APPARENT ACTIVATION ENERGY OF VOID NUCLEATION IN A LINE UNDER THERMAL TENSION

Result to be derived

A void nucleates at the cathode end of a line after a time t_n. The line carries a thermal tension s_T(T) before the current starts, with ds_T/dT = −M. The slope of ln t_n against 1/(kT) is

    E_app = E − kT − 2kT²M/(s_c − s_T).

E is the activation energy of atomic diffusion and s_c is the critical tension of the weakest interface.

1. Conventions and premises

Signs: s is hydrostatic stress, positive in tension. T is the absolute temperature of the line and k is Boltzmann's constant. The line occupies x ≥ 0, with its cathode end at x = 0. Electrons flow towards +x.

P1. The line is semi-infinite and uniform. No atoms cross x = 0.
P2. The net electromigration force on an atom is F > 0, directed towards +x. F does not depend on x, t or T.
P3. The diffusivity is D = D₀ exp(−E/kT), where D₀ and E do not depend on T or s.
P4. The stress in the copper is hydrostatic. Strains are small and elastic, apart from thermal expansion and the loss of atoms.
P5. The line is free of stress at T₀. It is brought to T without relaxation, and the current starts at t = 0. T is then held fixed.
P6. A void nucleates when s reaches s_c at the cap interface. A weak cap interface means a low s_c. s_c does not depend on T, and s_T < s_c at the temperatures considered.
P7. The elastic constants, the expansion coefficients and the atomic volume Ω do not depend on T.

The time t_n runs from the start of the current to nucleation. Void growth is not part of it.

2. One elastic balance for heat and lost atoms

Under equal strain ε along its three cube axes, a cubic crystal has the normal stress

    s = C₁₁ε + C₁₂ε + C₁₂ε = (C₁₁ + 2C₁₂)ε,

with no shear stress. Define the bulk modulus K = (C₁₁ + 2C₁₂)/3. Then ε = (s/K)/3. This strain is equal in all directions, so it does not depend on the orientation of a grain.

Let a fraction n of the atoms leave a segment. The stress-free volume falls by the fraction n. Spread equally over three directions, this is a linear strain −n/3. Measured from the state at T₀, the linear strain of the copper is

    ε_Cu = α_Cu(T − T₀) − n/3 + (s/K)/3.      (1)

The surroundings expand with coefficient α_s. Tension in the copper pulls the cavity wall inwards. Let K_c be the cavity stiffness, defined by a linear wall strain −(s/K_c)/3. Then

    ε_wall = α_s(T − T₀) − (s/K_c)/3.      (2)

Copper and wall stay bonded until nucleation, so ε_Cu = ε_wall. Collect the terms in s:

    s(1/K + 1/K_c) = n + 3(α_Cu − α_s)(T₀ − T).

With the effective modulus B = K K_c/(K + K_c) this becomes

    s = B n + 3B(α_Cu − α_s)(T₀ − T).      (3)

Before the current starts, n = 0. The thermal tension is therefore

    s_T = M(T₀ − T),   M = 3B(α_Cu − α_s).      (4)

M is positive when copper expands more than its surroundings. At fixed T, (3) also gives

    ∂s/∂t = B ∂n/∂t.      (5)

The same B thus converts thermal mismatch and lost atoms into tension.

3. Stress evolution under current

When an atom is added at a boundary under tension s, the solid expands by Ω and the tension does work Ωs on it. To first order in s the chemical potential of an atom is therefore μ = μ₀ − Ωs. The total driving force is

    F − ∂μ/∂x = F + Ω ∂s/∂x.

The Nernst–Einstein relation gives the mobility D/(kT). With 1/Ω atoms per volume, the atomic flux is

    J = (D/(ΩkT)) (F + Ω ∂s/∂x).      (6)

A segment loses atoms when more leave on its right than enter on its left. Conservation reads

    (1/Ω) ∂n/∂t = ∂J/∂x.      (7)

Insert (6) and (7) in (5). F is uniform, so its derivative vanishes:

    ∂s/∂t = κ ∂²s/∂x²,   κ = DBΩ/(kT).      (8)

The blocked end has J = 0. By (6),

    ∂s/∂x = −G at x = 0,   G = F/Ω.      (9)

The remaining conditions are s = s_T at t = 0 and s → s_T as x → ∞.

Differentiate (8) with respect to x. The gradient g = ∂s/∂x obeys the same diffusion equation, with g = −G at x = 0, g = 0 at t = 0 and g → 0 as x → ∞. No length is given in these conditions, so try g = f(η) with η = x/(2√(κt)). The derivatives are

    ∂g/∂t = −(η/(2t)) f′,   κ ∂²g/∂x² = f″/(4t).

Hence f″ = −2ηf′, so f′ is proportional to exp(−η²). The conditions f(0) = −G and f(∞) = 0 fix

    g = −G erfc(x/(2√(κt))).      (10)

For t → 0 at fixed x > 0, η → ∞ and g → 0, as required. Integrate g from x to infinity, where s = s_T:

    s(x,t) = s_T + G ∫ₓ^∞ erfc(x′/(2√(κt))) dx′.      (11)

This satisfies (8). Its time derivative is the integral of κG ∂²erfc/∂x′², which equals −κG ∂erfc/∂x at x. This is κ ∂²s/∂x² by (10).

Since g < 0, tension is greatest at x = 0. The cathode end reaches s_c first.

4. Nucleation time

At x = 0, substitute x′ = 2√(κt) u in (11). Integration by parts gives

    ∫₀^∞ erfc(u) du = [u erfc(u)]₀^∞ + (2/√π) ∫₀^∞ u exp(−u²) du = 1/√π.

The bracket vanishes at both limits. The end tension is

    s(0,t) = s_T + 2G√(κt/π).      (12)

Set s(0,t_n) = s_c and solve for the time:

    t_n = π(s_c − s_T)²/(4κG²).

The root is unique because (12) rises with t. Insert κ, G and D:

    t_n = A T (s_c − s_T)² exp(E/kT),   A = πkΩ/(4D₀BF²).      (13)

By P2, P3 and P7, A does not depend on T. The factor T comes from the mobility D/(kT). The square comes from the square-root growth of tension in (12).

5. Apparent activation energy

Define the apparent energy as the local Arrhenius slope:

    E_app = k d(ln t_n)/d(1/T).

Since d(1/T) = −dT/T², this is

    E_app = −kT² d(ln t_n)/dT.      (14)

Take the logarithm of (13):

    ln t_n = ln A + ln T + 2 ln(s_c − s_T) + E/(kT).

Differentiate term by term:

    ln A: 0
    ln T: 1/T
    2 ln(s_c − s_T): 2(−ds_T/dT)/(s_c − s_T) = 2M/(s_c − s_T)
    E/(kT): −E/(kT²)

Multiply the sum by −kT²:

    E_app = E − kT − 2kT²M/(s_c − s_T).      (15)

This is the result. The step from (13) to (15) uses the local value M = −ds_T/dT. It therefore holds for any differentiable s_T(T) below s_c, with M and s_T taken at the same T.

Three consequences follow.

a) For M = 0, E_app = E − kT. A tension that is the same at every T shortens t_n but leaves the slope unchanged.

b) For M > 0, heating lowers s_T and widens the margin s_c − s_T. This acts to lengthen t_n, against the effect of faster diffusion. The slope falls.

c) At fixed T, M and s_T,

    ∂E_app/∂s_c = 2kT²M/(s_c − s_T)².      (16)

For M > 0 this is positive, so a weaker cap interface lowers E_app even when E is unchanged.

Solving (15) for the diffusion energy gives

    E = E_app + kT + 2kT²M/(s_c − s_T).      (17)

6. Linear thermal tension

With (4), M is constant. Let T_v be the temperature at which thermal tension alone equals s_c:

    T_v = T₀ − s_c/M.      (18)

Then s_c − s_T = s_c − M(T₀ − T) = M(T − T_v), and (15) becomes

    E_app = E − kT − 2kT²/(T − T_v),   T > T_v.      (19)

M and s_c now enter through T_v alone. As T falls towards T_v, the margin vanishes and the last term grows without bound.

7. Readings at two temperatures

Let T₁ < T₂, with nucleation times t₁ and t₂. The chord of the Arrhenius plot has the slope

    E₁₂ = k ln(t₁/t₂)/(1/T₁ − 1/T₂).

Insert (13) with the linear tension:

    E₁₂ = E − k[ln(T₂/T₁) + 2 ln((T₂ − T_v)/(T₁ − T_v))]/(1/T₁ − 1/T₂).      (20)

Both logarithms are positive, so E₁₂ < E. Integrating the definition of E_app over 1/T shows that E₁₂ is the mean of E_app over the interval from 1/T₂ to 1/T₁.

8. Extrapolation to a lower temperature

Differentiate (19):

    dE_app/dT = −k − 2kT(T − 2T_v)/(T − T_v)²
              = −k(3T² − 6TT_v + T_v²)/(T − T_v)².      (21)

For T_v > 0 the quadratic has the roots T_v(1 ± √(2/3)). It is negative between them. Hence E_app rises with T in the range

    T_v < T < T_v(1 + √(2/3)).      (22)

Let a test temperature T_t and a lower use temperature T_u both lie in this range. Integration of the definition of E_app gives

    ln[t_n(T_u)/t_n(T_t)] = (1/k) ∫ E_app d(1/T), from 1/T_t to 1/T_u.

Inside the interval E_app is smaller than its value at T_t. A straight line with the slope E_app(T_t) therefore predicts too long a time at T_u. A line with the slope E predicts a still longer time, because E > E_app(T_t).

9. Temperature of longest nucleation time

Multiply (19) by T − T_v and write θ = E/k:

    E_app(T − T_v) = −k[3T² − (θ + T_v)T + θT_v].      (23)

Take T_v > 0 and θ > (5 + 2√6)T_v. The discriminant (θ + T_v)² − 12θT_v is then positive. The bracket equals 2T_v² > 0 at T = T_v, and its minimum lies at (θ + T_v)/6 > T_v. Both roots therefore lie above T_v. The lower one is

    T_m = [θ + T_v − √((θ + T_v)² − 12θT_v)]/6.      (24)

Between T_v and T_m the bracket is positive and E_app < 0, so t_n rises with T. Just above T_m, E_app > 0 and t_n falls with T. Thus t_n has a local maximum at T_m. Below it, cooling shortens the nucleation time because the margin closes faster than diffusion slows.

10. Scatter of the critical stress

Let s_c differ from line to line, with all other quantities common. Each line keeps its own s_c at every T, and all values exceed s_T over the temperatures considered. Let s_p be the quantile of s_c below which a fraction p of the lines lies.

By (13), t_n increases with s_c. The order of the lines in time is their order in s_c. The time quantile is therefore

    t_p = A T (s_p − s_T)² exp(E/kT),      (25)

and its apparent energy is (15) with s_c replaced by s_p. For M > 0, (16) shows that early failures have a lower apparent energy than the median.

For two quantiles s_p < s_q,

    ln(t_q/t_p) = 2 ln[(s_q − s_T)/(s_p − s_T)].      (26)

Its derivative with respect to s_T is 2/(s_p − s_T) − 2/(s_q − s_T) > 0. Heating lowers s_T when M > 0, so the logarithmic spread narrows on heating. One spread common to all temperatures does not describe this population.

11. Numerical illustration: Cu line with a weak cap interface

Copper data: C₁₁ = 168.3 GPa and C₁₂ = 121.2 GPa at room temperature (compiled values, Blaschke); α_Cu = 16.5 ppm/K at 293 K (compiled value, Kaye and Laby Online). By P7 the model uses them at all temperatures below.

Assumed parameters of the model line:

    expansion of the surroundings   α_s = 3 ppm/K
    cavity stiffness                K_c = 15 GPa
    stress-free temperature         T₀ = 600 K
    median critical tension         s_c = 150 MPa
    diffusion energy                E = 0.9 eV

Given temperatures: test at T_t = 550 K, use at T_u = 380 K.

Elastic step. The bulk modulus is K = 137 GPa and the effective modulus is B = 13.5 GPa. From (4), M = 0.548 MPa/K.

Stress step. At the test temperature s_T = 27.4 MPa, which leaves a margin s_c − s_T = 123 MPa.

Energy step. The two corrections in (15) are

    kT = 0.0474 eV,
    2kT²M/(s_c − s_T) = 0.233 eV.

The stress correction is the larger. The apparent energy is

    E_app = 0.9 − 0.0474 − 0.233 = 0.620 eV.

Chord. Readings at the given temperatures 530 K and 570 K would yield E₁₂ = 0.620 eV from (20).

Early failures. For a lower quantile with an assumed critical tension of 130 MPa, the apparent energy at T_t is 0.574 eV, below the median value.

Extrapolation. From (18), T_v = 326 K. Both T_t and T_u lie in the range (22). The ratio t_n(T_u)/t_n(T_t) is

    from (13):                             196
    from a line with slope E_app(T_t):     347
    from a line with slope E:              4890

The line with slope E_app(T_t) overstates the nucleation time at T_u by a factor of 1.77, and the line with slope E by a factor of 24.9. At T_u the local apparent energy has dropped to 0.406 eV. The longest nucleation time lies at T_m = 350 K, below T_u.

The plot below shows t_n(T)/t_n(T_t) from (13) against inverse temperature, together with the two straight-line extrapolations from T_t = 550 K, for E = 0.9 eV, s_c = 150 MPa, T₀ = 600 K and M = 0.548 MPa/K. On cooling from T_t the model curve bends away below both lines, passes its maximum at T_m and then falls.

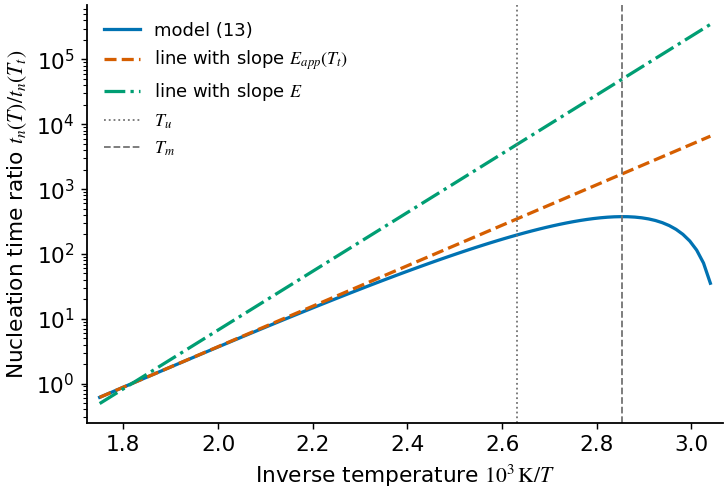

These energies and ratios belong to the model line with its assumed parameters. For it, a diffusion energy of 0.9 eV appears as 0.620 eV in a test at 550 K.